# Where does the second virial coefficient of the free anyon gas come from?

## Question

Take identical spinless particles of mass $m$ in a plane, with no potential between them, and let an exchange of two of them multiply the wave function by $e^{i\pi\alpha}$. Define the second virial coefficient by

$$P=nk_BT\,(1+B_2\,n+\dots),$$

where $n$ is the number of particles per area. The formula I want to understand is

$$B_2=\lambda^2\left(-\frac14+\alpha-\frac{\alpha^2}{2}\right),\qquad \lambda^2=\frac{2\pi\hbar^2}{mk_BT}.$$

I can get the cases $\alpha=0$ and $\alpha=1$ from the Bose and Fermi distributions, but I have no occupation numbers to start from in between.

1. Can the formula be derived in two independent ways, so that I can see that it is not produced by one particular regulator? What does each way assume?
2. The exchange phase is periodic in $\alpha$ and this polynomial is not. How do the two fit together?
3. For semions, $\alpha=1/2$, at $n\lambda^2$ = 0.1, is the pressure above or below $nk_BT$, and by how much?

## Answer

The polynomial holds for $0\le\alpha\le2$ and is repeated with period 2 outside that interval, provided that the wave function of a pair stays bounded where the two particles meet. For semions it gives $B_2=\lambda^2/8$, so the pressure is raised.

The first derivation below sums the discrete levels of two anyons in a harmonic trap and then opens the trap. The second uses no trap: it finds the pair distribution in the infinite plane and integrates it over the separation.

### Common starting point

The particles are nonrelativistic and of one species, and there is no magnetic field. I write $\beta=1/k_BT$, and the pressure $P$ is a force per length. The phase $e^{i\pi\alpha}$ belongs to a counterclockwise exchange, so $\alpha=0$ describes bosons and $\alpha=1$ fermions. The abbreviation

$$a=1-\alpha$$

measures the distance from the Fermi point.

**Reduction to two particles.** Let $Z_N$ be the canonical partition function of $N$ particles and $z$ the fugacity. The grand partition function is $\Xi=1+Z_1z+Z_2z^2+\dots$, and its logarithm is

$$\ln\Xi=Z_1z+\left(Z_2-\tfrac12Z_1^2\right)z^2+O(z^3).\tag{1}$$

For a uniform gas of large area $A$ we have $\ln\Xi=\beta PA$. Write $\beta P=c_1z+c_2z^2+\dots$. A single particle has nothing to be exchanged with, so the Gaussian momentum integral gives $c_1=1/\lambda^2$ for every $\alpha$. The density is $n=z\,\partial(\beta P)/\partial z=c_1z+2c_2z^2+\dots$, and therefore

$$\beta P-n=-c_2z^2+\dots=-\frac{c_2}{c_1^2}\,n^2+\dots$$

This identifies $B_2=-c_2/c_1^2$, or

$$\beta P=\frac{z}{\lambda^2}-\frac{B_2}{\lambda^4}\,z^2+O(z^3).\tag{2}$$

Comparing (1) with (2) shows that $B_2$ is fixed by the one-body and two-body problems. No occupation numbers are needed.

**The two-body problem.** Introduce the centre of mass $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$, with mass $2m$, and the relative coordinate $\mathbf r=\mathbf r_1-\mathbf r_2$, with reduced mass $\mu=m/2$ and polar coordinates $(r,\varphi)$. The Jacobian of this change is 1. An exchange leaves $\mathbf R$ alone and sends $\varphi$ to $\varphi+\pi$. The distinct relative configurations thus fill the half plane $0\le\varphi<\pi$, and the statistics enters as the boundary condition

$$\psi(r,\varphi+\pi)=e^{i\pi\alpha}\,\psi(r,\varphi).\tag{3}$$

The normalised angular functions that obey (3) are $e^{i(2j+\alpha)\varphi}/\sqrt\pi$, with $j$ any integer. In channel $j$ the relative kinetic energy is

$$H_\nu=-\frac{\hbar^2}{2\mu}\left(\partial_r^2+\frac1r\,\partial_r-\frac{\nu^2}{r^2}\right),\qquad \nu=|2j+\alpha|.\tag{4}$$

Near $r=0$ the radial solutions behave as $r^{\nu}$ or $r^{-\nu}$, or as $1$ or $\ln r$ when $\nu=0$. I take the bounded one in every channel, as part of the definition of the free anyon gas.

The set of orders $\nu$ is unchanged by $\alpha\to\alpha+2$, which relabels $j$, and by $\alpha\to-\alpha$, which reverses the sign of $j$. Hence $B_2$ is even in $\alpha$ and has period 2, and it suffices to treat $0\le\alpha\le2$. There the channels $j\ge0$ and $j\le-1$ form two ladders:

$$\nu=\alpha+2k\quad\text{and}\quad\nu=2-\alpha+2k,\qquad k=0,1,2,\dots\tag{5}$$

### Derivation 1: level sum in a harmonic trap

**Step 1: relate the trap to the uniform gas.** Put each particle in the potential $V(s)=\tfrac12m\omega^2s^2$, with $s$ its distance from the trap centre, and define $\eta=\beta\hbar\omega$. The Boltzmann factor $e^{-\beta V}$ varies over the length $\lambda/(\sqrt{2\pi}\,\eta)$, which grows without bound compared with $\lambda$ as $\eta\to0$. The premise of this route is that, in this limit, the leading part of each coefficient in (1) is that of a locally uniform gas with fugacity $ze^{-\beta V}$:

$$\ln\Xi\simeq\int d^2s\;\beta P\!\left(ze^{-\beta V(s)}\right).$$

The term of order $z^k$ then carries the effective area

$$\int d^2s\;e^{-k\beta m\omega^2s^2/2}=\frac{2\pi}{k\beta m\omega^2}=\frac{\lambda^2}{k\,\eta^2}.$$

Insert (2) and compare with (1). The first order gives $Z_1\simeq1/\eta^2$, and the second gives $Z_2-\tfrac12Z_1^2\simeq-B_2/(2\lambda^2\eta^2)$. Thus

$$B_2=-2\lambda^2\lim_{\eta\to0}\eta^2\left(Z_2-\tfrac12Z_1^2\right).\tag{6}$$

The factor 2 arises because the pair term, weighted with $e^{-2\beta V}$, sees half the effective area of the one-particle term.

**Step 2: find the spectrum.** One particle in the trap is a two-dimensional oscillator, with

$$Z_1=\left(\sum_{k=0}^\infty e^{-\eta(k+1/2)}\right)^2=\frac{1}{4\sinh^2(\eta/2)}.$$

For two particles the potential separates:

$$\tfrac12m\omega^2(r_1^2+r_2^2)=\tfrac12(2m)\omega^2R^2+\tfrac12\mu\omega^2r^2.$$

The centre of mass is an oscillator of the same frequency and is unaffected by (3), so $Z_2=Z_1Z_{\rm rel}$.

For the relative motion, add $\tfrac12\mu\omega^2r^2$ to (4), set $\rho=\mu\omega r^2/\hbar$, and write the radial function as $\rho^{\nu/2}e^{-\rho/2}F(\rho)$. The eigenvalue equation at energy $E$ becomes Kummer's equation,

$$\rho F''+(\nu+1-\rho)F'+pF=0,\qquad p=\frac12\left(\frac{E}{\hbar\omega}-\nu-1\right).$$

The solution that is finite at the origin grows like $e^{\rho}$ times a power of $\rho$ unless its series terminates. Normalisability therefore requires $p=0,1,2,\dots$, and $F$ is then the Laguerre polynomial $L_p^{\nu}(\rho)$. The levels are

$$E_{p,j}=\hbar\omega\,\big(2p+1+|2j+\alpha|\big).\tag{7}$$

As $\alpha$ increases from 0 to 2, the first ladder in (5) moves up in energy and the second moves down.

**Step 3: sum the levels.** The sums over $p$ and $j$ factorise into geometric series. The radial sum is

$$\sum_{p=0}^\infty e^{-\eta(2p+1)}=\frac{1}{2\sinh\eta},$$

and the two ladders give

$$\sum_{j}e^{-\eta|2j+\alpha|}=\frac{e^{-\eta\alpha}+e^{-\eta(2-\alpha)}}{1-e^{-2\eta}}=\frac{\cosh a\eta}{\sinh\eta}.$$

Their product is

$$Z_{\rm rel}=\frac{\cosh a\eta}{2\sinh^2\eta}.\tag{8}$$

At $\alpha=0$ and $\alpha=1$ this makes $Z_2$ equal to $\tfrac12[Z_1(\eta)^2\pm Z_1(2\eta)]$, with the upper sign for $\alpha=0$. These are the traces over symmetric and antisymmetric two-particle states, so the level counting reproduces bosons and fermions at every trap frequency.

**Step 4: open the trap.** For small $\eta$,

$$Z_{\rm rel}=\frac{1}{2\eta^2}+\frac{a^2}{4}-\frac16+O(\eta^2),\qquad \frac{Z_1}{2}=\frac{1}{2\eta^2}-\frac1{24}+O(\eta^2).$$

The divergent terms cancel in the difference, leaving

$$Z_{\rm rel}-\tfrac12Z_1\;\to\;\frac{a^2}{4}-\frac18.$$

Since $Z_2-\tfrac12Z_1^2=Z_1(Z_{\rm rel}-\tfrac12Z_1)$ and $\eta^2Z_1\to1$, equation (6) gives

$$\boxed{B_2=\lambda^2\left(\frac14-\frac{(1-\alpha)^2}{2}\right)=\lambda^2\left(-\frac14+\alpha-\frac{\alpha^2}{2}\right)}\tag{9}$$

for $0\le\alpha\le2$. For semions the right side of (6), evaluated before the limit and in units of $\lambda^2$, is 0.0959 at $\eta=1$, 0.1169 at $\eta=1/2$ and 0.1247 at $\eta=1/10$, and its limit is $1/8$.

### Derivation 2: pair distribution in the open plane

**Step 1: write $B_2$ as an integral over the separation.** Let $g(r)/\lambda^4$ be the diagonal element of $e^{-\beta H}$ for two anyons a distance $r$ apart in the infinite plane. With this normalisation $g=1$ for classical particles without interaction, and $g$ is the pair distribution function in the limit of low density.

Integrating over both positions counts each configuration twice, so

$$Z_2=\frac{1}{2\lambda^4}\int d^2r_1\,d^2r_2\;g,\qquad \frac12Z_1^2=\frac{1}{2\lambda^4}\int d^2r_1\,d^2r_2\;1.$$

The premise of this route is that the part of $Z_2-\tfrac12Z_1^2$ proportional to the area can be computed with the $g$ of the infinite plane. The centre-of-mass integral then gives a factor $A$, and comparison of (1) with (2) yields

$$B_2=-\frac12\int d^2r\;[g(r)-1],\tag{10}$$

where $\mathbf r$ runs over the whole plane.

**Step 2: compute $g$ from the continuum states.** The bounded eigenfunctions of (4) are the Bessel functions $J_\nu(qr)$, with energy $\hbar^2q^2/m$. By the Hankel inversion theorem they are complete with the measure $q\,dq$. The diagonal element of the relative Boltzmann operator is therefore

$$K(r)=\frac1\pi\sum_j\int_0^\infty q\,dq\;e^{-\beta\hbar^2q^2/m}J_\nu(qr)^2,$$

in which $1/\pi$ is the squared modulus of the angular function. Weber's second exponential integral, valid for $\sigma>0$ and $\nu>-1$, reads

$$\int_0^\infty q\,dq\;e^{-\sigma q^2}J_\nu(qr)^2=\frac{1}{2\sigma}\,e^{-r^2/2\sigma}\,I_\nu\!\left(\frac{r^2}{2\sigma}\right),$$

with $I_\nu$ the modified Bessel function. Here $\sigma=\beta\hbar^2/m=\lambda^2/2\pi$, so the natural variable is

$$x=\frac{\pi r^2}{\lambda^2},$$

and $K=\lambda^{-2}e^{-x}\sum_jI_\nu(x)$. The centre of mass, with mass $2m$, contributes the factor $2/\lambda^2$. Multiplying the two gives

$$g=2e^{-x}\sum_{j=-\infty}^{\infty}I_{|2j+\alpha|}(x).\tag{11}$$

**Step 3: sum over angular momentum at fixed separation.** For $x>0$, Schläfli's representation is

$$I_\nu(x)=\frac1\pi\int_0^\pi e^{x\cos\theta}\cos\nu\theta\,d\theta-\frac{\sin\pi\nu}{\pi}\int_0^\infty e^{-x\cosh t-\nu t}\,dt.$$

Sum it over $-N\le j\le N$ and let $N\to\infty$, treating the two integrals in turn.

In the first integral the absolute value in $\nu$ drops out because the cosine is even, and

$$\sum_{j=-N}^{N}\cos\big[(2j+\alpha)\theta\big]=\cos\alpha\theta\;\frac{\sin(2N+1)\theta}{\sin\theta}.$$

The last factor is the Dirichlet kernel, with period $\pi$. By Dirichlet's theorem, its integral against a smooth function over $[0,\pi]$ tends to $\pi/2$ times the sum of that function's values at the two ends. The first integral thus contributes

$$\tfrac12\left(e^{x}+e^{-x}\cos\pi\alpha\right).$$

In the second integral, $\sin\pi\nu$ equals $+\sin\pi\alpha$ on the first ladder of (5) and $-\sin\pi\alpha$ on the second. Pair the terms with equal $k$. The one unpaired term vanishes as $N\to\infty$, and all pairs have the same sign, so they may be summed under the integral:

$$\sum_j\sin\pi\nu\;e^{-\nu t}=\sin\pi\alpha\;\frac{e^{-\alpha t}-e^{-(2-\alpha)t}}{1-e^{-2t}}=\sin\pi\alpha\;\frac{\sinh at}{\sinh t}.$$

Putting both parts into (11), we obtain

$$g-1=e^{-2x}\cos\pi\alpha-\frac{2\sin\pi\alpha}{\pi}\int_0^\infty e^{-x(1+\cosh t)}\,\frac{\sinh at}{\sinh t}\,dt.\tag{12}$$

For bosons and fermions the sine vanishes, and $g=1\pm e^{-2\pi r^2/\lambda^2}$. For general $\alpha$ in the interval we have $|a|\le1$ and hence $|\sinh at|\le\sinh t$. Then $|g-1|$ is bounded by $e^{-2x}$ times a decreasing function of $x$, so the integral (10) converges at large separation without a regulator.

**Step 4: integrate over the separation.** After the angular integration $d^2r=\lambda^2dx$. The integrand of the $t$ integral in (12) has a fixed sign, so the $x$ integral may be done first. With $\cos\pi\alpha=-\cos\pi a$ and $\sin\pi\alpha=\sin\pi a$, equation (10) becomes

$$\frac{B_2}{\lambda^2}=\frac{\cos\pi a}{4}+\frac{\sin\pi a}{\pi}\,Q(a),\qquad Q(a)=\int_0^\infty\frac{\sinh at}{\sinh t\,(1+\cosh t)}\,dt.\tag{13}$$

**Step 5: evaluate $Q$ by residues.** Consider

$$f(\zeta)=\frac{e^{a\zeta}}{\sinh\zeta\,(1+\cosh\zeta)}.$$

The denominator is odd, so the principal value of the integral of $f$ along the real axis is $2Q$. The denominator also has period $2\pi i$, so $f(\zeta+2\pi i)=e^{2\pi ia}f(\zeta)$. Integrate counterclockwise around the strip $0\le\operatorname{Im}\zeta\le2\pi$. The vertical sides contribute nothing at infinity, since $|f|$ falls as $e^{-(2-|a|)|\operatorname{Re}\zeta|}$ or faster.

There are simple poles on the boundary, at $0$ and $2\pi i$, with residues $\tfrac12$ and $\tfrac12e^{2\pi ia}$. With principal values on the horizontal sides, each counts with weight $\pi i$. Inside the strip lies a triple pole at $i\pi$. Setting $\zeta=i\pi+w$, the denominator is

$$\sinh w\,(\cosh w-1)=\frac{w^3}{2}\left(1+\frac{w^2}{4}+\dots\right),$$

so the residue there is $e^{i\pi a}(a^2-\tfrac12)$. The residue theorem gives

$$2Q\,(1-e^{2\pi ia})=2\pi i\,e^{i\pi a}\left(a^2-\tfrac12\right)+\frac{\pi i}{2}\left(1+e^{2\pi ia}\right).$$

Dividing by $-4i\,e^{i\pi a}$ leaves

$$Q(a)\sin\pi a=\frac\pi4\left(1-2a^2-\cos\pi a\right).\tag{14}$$

When (14) is inserted in (13) the cosines cancel, and

$$\boxed{B_2=\lambda^2\left(\frac14-\frac{a^2}{2}\right)=\lambda^2\left(-\frac14+\alpha-\frac{\alpha^2}{2}\right)}$$

for $0\le\alpha\le2$, in agreement with (9).

### Periodicity and the cusp

On $0\le\alpha\le2$ the graph of $B_2$ is a parabolic arch. It starts and ends at the Bose value $-\lambda^2/4$ and has a smooth maximum, $+\lambda^2/4$, at the Fermi point. It crosses zero at $\alpha=1\mp1/\sqrt2$, that is, at 0.293 and 1.71. Between these zeros the $B_2$ term raises the pressure above $nk_BT$, and in the rest of the interval it lowers it.

The periodic function is a row of such arches. Using evenness to pass through $\alpha=0$, we have

$$B_2=\lambda^2\left(-\frac14+|\alpha|-\frac{\alpha^2}{2}\right),\qquad|\alpha|\le1.$$

The slope $dB_2/d\alpha$ jumps from $-\lambda^2$ to $+\lambda^2$ at the Bose point, and the same cusp recurs at every even integer.

The periodic $B_2$ and the polynomial (9), plotted against $\alpha$ in units of $\lambda^2$, coincide for $0\le\alpha\le2$ and part at the two Bose points, where the polynomial keeps falling while $B_2$ turns up into the next arch. The third curve is the right side of (6) before the limit, at $\eta=1$. Its arch is shallower, but it already has cusps at the same places.

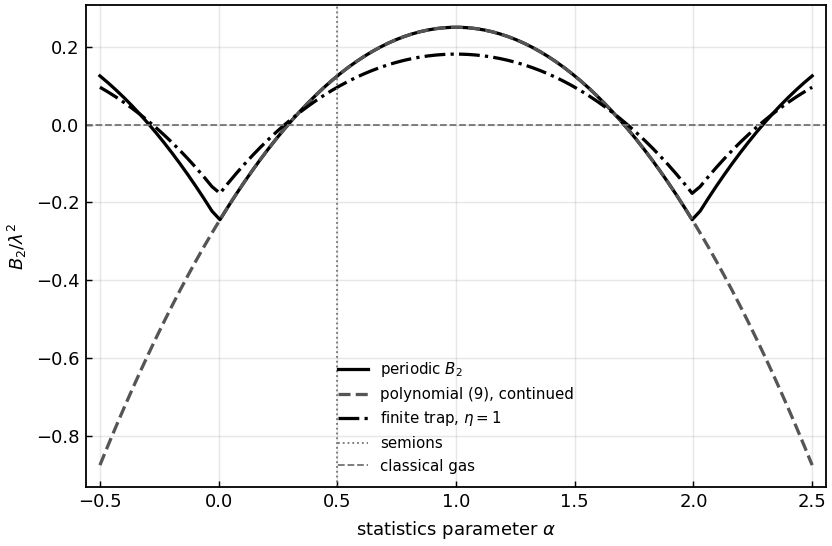

The level sum shows which states produce it. For $|\alpha|\le1$, separate the channel $j=0$ from the pairs $\pm j$, whose orders are $2|j|\pm\alpha$:

$$Z_{\rm rel}=\frac{1}{2\sinh\eta}\left[e^{-\eta|\alpha|}+\frac{2\cosh\eta\alpha}{e^{2\eta}-1}\right].$$

Relative to bosons, the first term changes $Z_{\rm rel}$ by $-|\alpha|/2$ as $\eta\to0$, and so changes $B_2$ by $+|\alpha|\lambda^2$. In the second term the linear shifts of each pair cancel, and the remaining change of $\alpha^2/4$ contributes $-\alpha^2\lambda^2/2$ to $B_2$. The cusp therefore comes from the channel of zero angular momentum, whose levels rise for either sign of $\alpha$. At the Fermi point no channel has $\nu=0$, and there is no cusp.

### The semion gas

At $\alpha=1/2$ the pair distribution has a closed form. The cosine term in (12) vanishes, and $\sinh(t/2)/\sinh t=1/[2\cosh(t/2)]$. The substitution $u=\sinh(t/2)$ gives

$$1-g=\frac2\pi\int_0^\infty\frac{e^{-2x(1+u^2)}}{1+u^2}\,du.$$

As a function of $v=\sqrt{2x}$, the right side equals 1 at $v=0$ and has derivative $-2e^{-v^2}/\sqrt\pi$, so it is $\operatorname{erfc}v$. Hence

$$g(r)=\operatorname{erf}\!\left(\sqrt{2\pi}\,\frac r\lambda\right).$$

This is below 1 at every separation: each semion is surrounded by a hole in the distribution of the others. By (10) the coefficient is positive,

$$B_2=\frac{\lambda^2}{2}\int_0^\infty\operatorname{erfc}\sqrt{2x}\;dx=\frac{\lambda^2}{8}.$$

To first order in $n\lambda^2$ the equation of state is

$$\frac{P}{nk_BT}=1+\frac{n\lambda^2}{8}.$$

At $n\lambda^2$ = 0.1 this ratio is **1.0125**, so the pressure lies **1.25 % above** the classical value. At the same $n\lambda^2$ and to the same order, other statistics give:

| $\alpha$ | $B_2/\lambda^2$ | Pressure correction $B_2n$ (%) |
|---|---|---|
| $0$ (bosons) | $-1/4$ | -2.50 |
| $1/4$ | $-1/32$ | -0.31 |
| $1/2$ (semions) | $1/8$ | 1.25 |
| $3/4$ | $7/32$ | 2.19 |
| $1$ (fermions) | $1/4$ | 2.50 |

The semion correction is half the fermion one. Semions are midway between bosons and fermions in exchange angle, but three quarters of the way in $B_2$.

For a scale, take a model layer with an assumed anyon mass of 0.5 electron masses at a temperature of 2 K. Its thermal wavelength is 74.5 nm, and the stated degeneracy corresponds to a density of 1.80 × 10⁹ cm⁻². The classical pressure of this model is 4.97 × 10⁻¹⁰ N/m, to which semion statistics adds 6.21 × 10⁻¹² N/m.

### What each route assumes

**Both routes** use the following premises.

1. The particles are of one species, have kinetic energy $p^2/2m$ for momentum $p$, and affect each other through the exchange condition (3) and nothing else.
2. The gas is in equilibrium, and its pressure has an expansion in the fugacity that begins as in (2). The pressures above are truncated after the $B_2$ term. The next coefficient involves $Z_3$, which neither route computes.
3. The relative wave function is bounded at $r=0$.

The third premise does not follow from normalisability. For $0<\alpha<1$ the behaviour $r^{-\alpha}$ in the channel $j=0$ is also square integrable with the measure $r\,dr$. If it is chosen in place of $r^{\alpha}$, Step 2 of the first derivation goes through with $\nu$ replaced by $-\alpha$, and the levels of that channel become $\hbar\omega(2p+1-\alpha)$. This adds $\sinh\alpha\eta/\sinh\eta\to\alpha$ to $Z_{\rm rel}$, and thus $-2\alpha\lambda^2$ to $B_2$. Semions with this singular condition would have $B_2=-7\lambda^2/8$ and a pressure correction of -8.75 % at the same density. The condition at coincidence therefore decides even the sign of the semion correction.

**The trap route** assumes in addition that a wide trap is locally uniform, which is what turns a trapped partition function into a property of the uniform gas through (6). The limit $\omega\to0$ is taken at fixed temperature and separately at each order in $z$. Its sums converge absolutely for every $\eta>0$, so their order is immaterial. The premise enters through the effective areas $\lambda^2/(k\eta^2)$: assigning the one-particle area $\lambda^2/\eta^2$ to the pair term as well would give half of (9).

**The open-plane route** assumes instead that the walls of a large container change $Z_2-\tfrac12Z_1^2$ by an amount that grows more slowly than the area, which is what justifies (10). It needs no discrete spectrum and no local-uniformity premise, but it requires the sum over channels to be done before the integral over the separation. To see why, use the Laplace transform

$$\int_0^\infty e^{-x\cosh\xi}\,I_\nu(x)\,dx=\frac{e^{-\nu\xi}}{\sinh\xi},\qquad\xi>0.$$

Subtracting two such transforms and letting $\xi\to0$ gives $\int_0^\infty e^{-x}(I_\nu-I_{\nu'})\,dx=\nu'-\nu$. Integrated one at a time, the channels would then contribute $\lambda^2(|2j+\alpha|-|2j|)$ to $B_2(\alpha)-B_2(0)$. For $0<\alpha<1$ this is $+\alpha\lambda^2$ for each $j\ge0$ and $-\alpha\lambda^2$ for each $j<0$. That series does not converge, and cutting it off symmetrically keeps the term $\alpha\lambda^2$ but loses $-\alpha^2\lambda^2/2$. Equation (10) prescribes the other order, because $g$ is the complete sum (11) at each separation.

The two routes thus share the two-body problem (3)–(5) and its condition at the origin, and they reach the thermodynamic limit by different premises. Since the second contains no trap, their agreement shows that (9), including its cusp, is not produced by the harmonic regulator.